Dear colleague,

Preston's law states that the thickness removed per unit time is $\mathrm{RR}=K_P PV$, where $P$ is the nominal pressure on the wafer and $V$ the sliding speed. I derive it here for spherical abrasives that indent elastically and clear shallow grooves. The result is $K_P=\sqrt2/E^*$, with $E^*$ the contact modulus of particle and wafer, so that neither the particle diameter nor the number of particles per unit area enters. Since you will want to know which premise a measurement tests, I list the premises first and then show what each contributes.

## Premises

1. **Particles.** The working abrasives are equal spheres of radius $R$ and diameter $d=2R$. They lie in a single layer between pad and wafer, with a uniform mean number $n$ per unit wafer area. Particles that do not touch the wafer are not counted in $n$.

2. **Load.** The spheres carry the whole load and share it equally. Each presses on the wafer with the normal force
$$F=\frac{P}{n}. \tag{1}$$

3. **Contact.** Wafer and sphere are homogeneous, isotropic, linearly elastic continua, with Young's moduli $E_w$, $E_p$ and Poisson ratios $\nu_w$, $\nu_p$. Each contact is treated as an isolated, static, frictionless contact without adhesion between a sphere and a flat surface; sliding and removal are taken to leave it unchanged. Its radius $a$ is small compared with $R$, so that both bodies are treated as half-spaces and the sphere's surface as a paraboloid. The *indentation depth* $\delta$ is the distance by which the two undeformed shapes would overlap on the axis.

4. **Motion.** The pad holds the spheres and carries them across the wafer at the relative speed $V$.

5. **Removal.** Each sphere clears a groove whose cross-section is the part of its undeformed outline lying below the undeformed wafer surface. The groove thus has the full depth $\delta$. The cleared material does not return, and the depths cleared by successive passes add.

Premise 5 is independent of premise 3, because an elastic indentation by itself recovers on unloading and removes nothing. Elasticity fixes how deep the sphere sits, and premise 5 declares the material in its path to be removed.

## The depth of one indentation

Let $r$ be the distance from the axis of a contact, and count surface displacements as positive into each body. By Boussinesq's solution, a normal point force $f$ on an elastic half-space displaces the surface at distance $s$ by $f/(\pi Ms)$, where $M=E/(1-\nu^2)$. The same pressure acts on wafer and sphere, so their displacements add with the combined compliance

$$\frac1{E^*}=\frac1{M_w}+\frac1{M_p}=\frac{1-\nu_w^2}{E_w}+\frac{1-\nu_p^2}{E_p}. \tag{2}$$

Superposing point forces gives the summed displacement produced by a pressure distribution $p$:

$$u=\frac1{\pi E^*}\iint\frac{p}{s}\,dS=\frac1{\pi E^*}\iint p\,ds\,d\varphi . \tag{3}$$

In the second form, $s$ and $\varphi$ are polar coordinates centred on the point of observation, and the area element $dS=s\,ds\,d\varphi$ has cancelled the factor $1/s$.

The gap between the deformed surfaces is

$$g(r)=\frac{r^2}{2R}-\delta+u(r). \tag{4}$$

A solution must have $g=0$ and $p\ge0$ inside the contact, and $g\ge0$ and $p=0$ outside. We try Hertz's distribution,

$$p(r)=p_0\sqrt{1-r^2/a^2}\qquad(r\le a),$$

and verify these conditions.

Draw a straight line through the point of observation at the angle $\varphi$ to the radius through that point. It passes the centre at the distance $r|\sin\varphi|$, so it cuts from the contact circle a chord of half-length $\ell$, with $\ell^2=a^2-r^2\sin^2\varphi$. If $t$ is measured along the chord from its midpoint, the pressure is $(p_0/a)\sqrt{\ell^2-t^2}$. Its integral along the chord is $p_0/a$ times the area of a half-disc, that is, $\pi p_0\ell^2/(2a)$. As $\varphi$ runs from $0$ to $\pi$ these lines sweep the contact once. For $r\le a$, equation (3) therefore becomes

$$u(r)=\frac{p_0}{2aE^*}\int_0^\pi\left(a^2-r^2\sin^2\varphi\right)d\varphi=\frac{\pi p_0}{4aE^*}\left(2a^2-r^2\right). \tag{5}$$

The gap (4) vanishes throughout the contact if the terms in $r^2$ and the constant terms cancel separately. These two conditions give

$$p_0=\frac{2E^*a}{\pi R},\qquad \delta=\frac{\pi p_0a}{2E^*}=\frac{a^2}{R}. \tag{6}$$

For $r>a$, the lines with $a^2-r^2\sin^2\varphi<0$ miss the contact and contribute zero instead of a negative amount. The displacement there exceeds the right-hand side of (5), so the gap is positive. All the contact conditions are met.

The force is the integral of the pressure:

$$F=\int_0^a p(r)\,2\pi r\,dr=\frac23\pi a^2p_0=\frac{4E^*a^3}{3R}.$$

Inserting $a=\sqrt{R\delta}$ from (6) yields the Hertz law,

$$F=\frac43E^*R^{1/2}\delta^{3/2}. \tag{7}$$

With the load per particle from (1), the depth is

$$\delta=\left(\frac{3P}{4nE^*R^{1/2}}\right)^{2/3}. \tag{8}$$

## The cross-section of one groove

Let $y$ be the coordinate across the direction of sliding, measured from the centre line of the groove. By premise 5, with the parabolic outline of premise 3, one pass lowers the surface by

$$h(y)=\delta-\frac{y^2}{2R}$$

where this is positive, and by zero elsewhere. The depth reaches zero at the half-width

$$w=\sqrt{2R\delta}=\sqrt2\,a .$$

The groove is thus wider than the contact circle by the factor $\sqrt2$: its edges lie where the undeformed outlines cross. Its area is

$$A=\int_{-w}^{w}h\,dy=2w\delta-\frac{w^3}{3R}=\frac43w\delta=\frac{4\sqrt2}{3}R^{1/2}\delta^{3/2}, \tag{9}$$

where $w^2=2R\delta$ was used in the third step.

Equations (7) and (9) contain the same combination $R^{1/2}\delta^{3/2}$. Dividing one by the other eliminates radius and depth together:

$$A=\frac{\sqrt2\,F}{E^*}. \tag{10}$$

The volume that a sphere clears per unit sliding distance is therefore fixed by its load and the contact modulus.

## The removal rate

Fix a point on the wafer. During a time $\tau$, the spheres whose centres pass it at a lateral offset between $y$ and $y+dy$ are those that started in a strip of length $V\tau$ and width $dy$. Their mean number is $nV\tau\,dy$, and each lowers the surface at the point by $h(y)$. Since the depths add, the mean thickness lost is $nV\tau\int h\,dy$. Dividing by $\tau$,

$$\mathrm{RR}=nAV. \tag{11}$$

Substituting (10) and then $nF=P$ from (1) gives the result:

$$\boxed{\;\mathrm{RR}=\frac{\sqrt2\,PV}{E^*},\qquad K_P=\frac{\sqrt2}{E^*}\;} \tag{12}$$

The two cancellations can be followed separately. At fixed $P$ and $n$, equation (8) gives $\delta\propto R^{-1/3}$ and hence $w\propto R^{1/3}$: a larger sphere cuts a wider and shallower groove of the same area. At fixed $P$ and $R$, it gives $\delta\propto n^{-2/3}$ and $w\propto n^{-1/3}$, so that $A\propto1/n$: more spheres cut proportionally smaller grooves.

## What the result depends on

**Equal sizes and equal loads can be given up.** Equation (10) holds for each sphere separately, whatever its radius. Let spheres of different radii carry loads $F_i$ on a wafer area $S$, each satisfying premises 3 to 5. The cleared volumes add, so

$$\mathrm{RR}=\frac VS\sum_iA_i=\frac{\sqrt2\,V}{E^*S}\sum_iF_i .$$

If the spheres together carry the whole load, the sum is $PS$ and (12) follows again.

**The Hertz exponent is needed.** Replace (7) by a general power law $F=kR^2(\delta/R)^m$, where $m>0$ and $k$ is a stress independent of $R$ and $n$. Then $\delta/R=[P/(knR^2)]^{1/m}$, and equations (9) and (11) give

$$\mathrm{RR}=\frac{4\sqrt2}{3}\,V\left(\frac Pk\right)^{3/(2m)}\left(nR^2\right)^{1-3/(2m)}. \tag{13}$$

The exponent of $nR^2$ vanishes at $m=3/2$ and at no other value, and this same value makes the exponent of $P$ equal to one. Within this family of contact laws, linearity in pressure and independence of size and density are therefore equivalent. 

**The prefactor rests on premises 2 and 5.** Suppose the spheres carry a fraction $\lambda$ of the load, and each removes a fraction $\eta$ of the area (9). Then $nF=\lambda P$ and $\mathrm{RR}=\eta nAV$, so that

$$K_P=\eta\lambda\,\frac{\sqrt2}{E^*}. \tag{14}$$

For example, confining the groove to the contact width $|y|\le a$ leaves the area $2a\delta-a^3/(3R)=\tfrac53a\delta$, which means $\eta=5/(4\sqrt2)$. Alternatively, by (2) and (3) the wafer takes the share $E^*/M_w$ of the summed displacement; scaling the groove depth $h(y)$ by this share replaces $E^*$ by $M_w$ in (12). Both changes alter the prefactor and preserve the independence of $R$ and $n$. Within (14), a measured coefficient determines the product $\eta\lambda=K_PE^*/\sqrt2$, and any dependence on size or density has to reside in that product.

## Range of validity

Although $R$ and $n$ have left the rate, they remain in the premises. Define the coverage $\theta=\pi nR^2$, which is less than one for a single layer. Equations (6) and (8) give

$$\frac aR=\left(\frac{3\pi P}{4\theta E^*}\right)^{1/3},\qquad \frac\delta R=\left(\frac aR\right)^2,\qquad p_0=\frac{2E^*}{\pi}\,\frac aR . \tag{15}$$

Premise 3 requires $a/R\ll1$. This also makes the groove shallow, and it makes the contact small compared with the mean spacing $n^{-1/2}$, since $a\sqrt n=(a/R)\sqrt{\theta/\pi}$. If the two solids stay elastic up to a peak contact pressure $p_Y$, premise 3 further requires $p_0\le p_Y$, which by (15) reads

$$\theta\ge\frac{6PE^{*2}}{\pi^2p_Y^3}. \tag{16}$$

The effect of the parabolic outline on the groove area can be bounded. At height $z$ above its lowest point, a circle of radius $R$ has the width $2\sqrt{2Rz-z^2}$. Put $z=\delta\xi$ and $\varepsilon=\delta/R\le1$. The area $A_c$ of the circular segment of depth $\delta$ then satisfies

$$\frac{A_c}{A}=\frac32\int_0^1\sqrt{\xi}\,\sqrt{1-\frac{\varepsilon\xi}{2}}\;d\xi .$$

For $0\le x\le1$ we have $1-x\le\sqrt{1-x}\le1-x/2$. Applying this with $x=\varepsilon\xi/2$ and integrating gives

$$1-\frac{3\varepsilon}{10}\le\frac{A_c}{A}\le1-\frac{3\varepsilon}{20}. \tag{17}$$

At a given depth, a circular outline thus lowers the rate by a fraction of at most $3\varepsilon/10$.

## Illustration: 80 nm silica particles on copper

Take $P=$ 20 kPa and $V=$ 1 m/s. For copper I use the compiled room-temperature elastic constants listed by Blaschke: $C_{11}=$ 168.3 GPa, $C_{12}=$ 121.2 GPa and $C_{44}=$ 75.7 GPa. Premise 3 calls for an isotropic solid, so I model the wafer by the Hill average of the cubic crystal. Its bulk modulus is $B=(C_{11}+2C_{12})/3$, and its shear modulus $G$ is the arithmetic mean of the Voigt and Reuss values,

$$G_V=\frac{C_{11}-C_{12}+3C_{44}}{5},\qquad G_R=\frac{5(C_{11}-C_{12})C_{44}}{4C_{44}+3(C_{11}-C_{12})}.$$

This gives $B=$ 137 GPa and $G=$ 47.5 GPa. The isotropic relations

$$E_w=\frac{9BG}{3B+G},\qquad \nu_w=\frac{3B-2G}{2(3B+G)}$$

then yield $E_w=$ 128 GPa and $\nu_w=$ 0.345.

The silica is represented by model spheres with the assumed values $E_p=$ 70 GPa and $\nu_p=$ 0.2, at an assumed working density $n=$ 1.0 × 10⁸ cm⁻². The numbers that follow belong to this model. Equation (2) gives $M_w=$ 145 GPa, $M_p=$ 72.9 GPa and $E^*=$ 48.5 GPa.

The coverage is $\theta=$ 0.00503. Each sphere carries 20 nN and indents by $\delta=$ 0.134 nm, with a contact radius of 2.31 nm and a groove half-width of 3.27 nm. The ratio $a/R$ is 0.0578, and by (17) a circular outline would change the groove area by at most 0.10 %. The peak pressure is $p_0=$ 1.79 GPa, which the model solids are assumed to bear elastically.

The table evaluates (8), (9) and (11) in turn, without using (12). The second and third rows repeat the calculation under the same premises, with ten times the density and with half the diameter.

| $d$ (nm) | $n$ (cm⁻²) | $\delta$ (nm) | $w$ (nm) | $A$ (nm²) | $nAV$ (nm/s) |
|---|---|---|---|---|---|
| 80 | 1.0 × 10⁸ | 0.134 | 3.27 | 0.583 | 583 |
| 80 | 1.0 × 10⁹ | 0.0288 | 1.52 | 0.0583 | 583 |
| 40 | 1.0 × 10⁸ | 0.168 | 2.60 | 0.583 | 583 |

The grooves differ in depth and width, and all three rows give the rate that (12) predicts for the model: $K_P=$ 2.92 × 10⁻¹¹ Pa⁻¹ and $\mathrm{RR}=$ 583 nm/s.

The particle diameter runs from 40 to 400 nm in the figure, at fixed $P=$ 20 kPa, $V=$ 1 m/s and $n=$ 1.0 × 10⁸ cm⁻², with the groove half-width, the groove depth and the rate each divided by its value at $d=$ 80 nm. The half-width grows as $d^{1/3}$ and the depth falls as $d^{-1/3}$, so the area $A=\tfrac43w\delta$ and with it the rate $nAV$ stay constant.

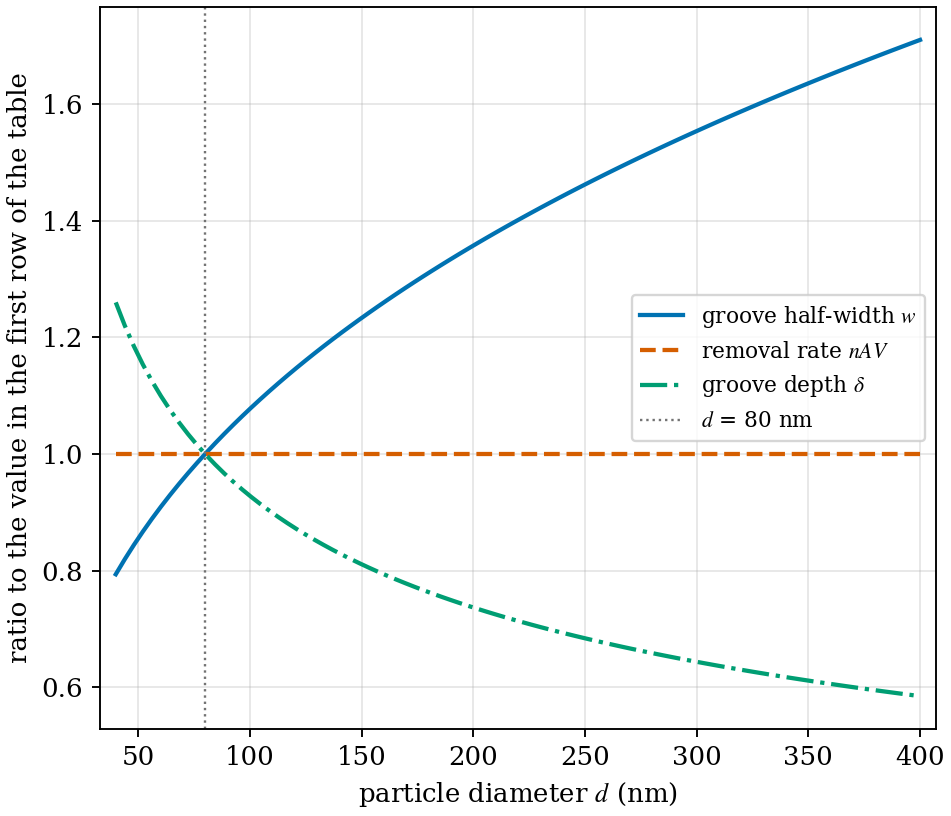

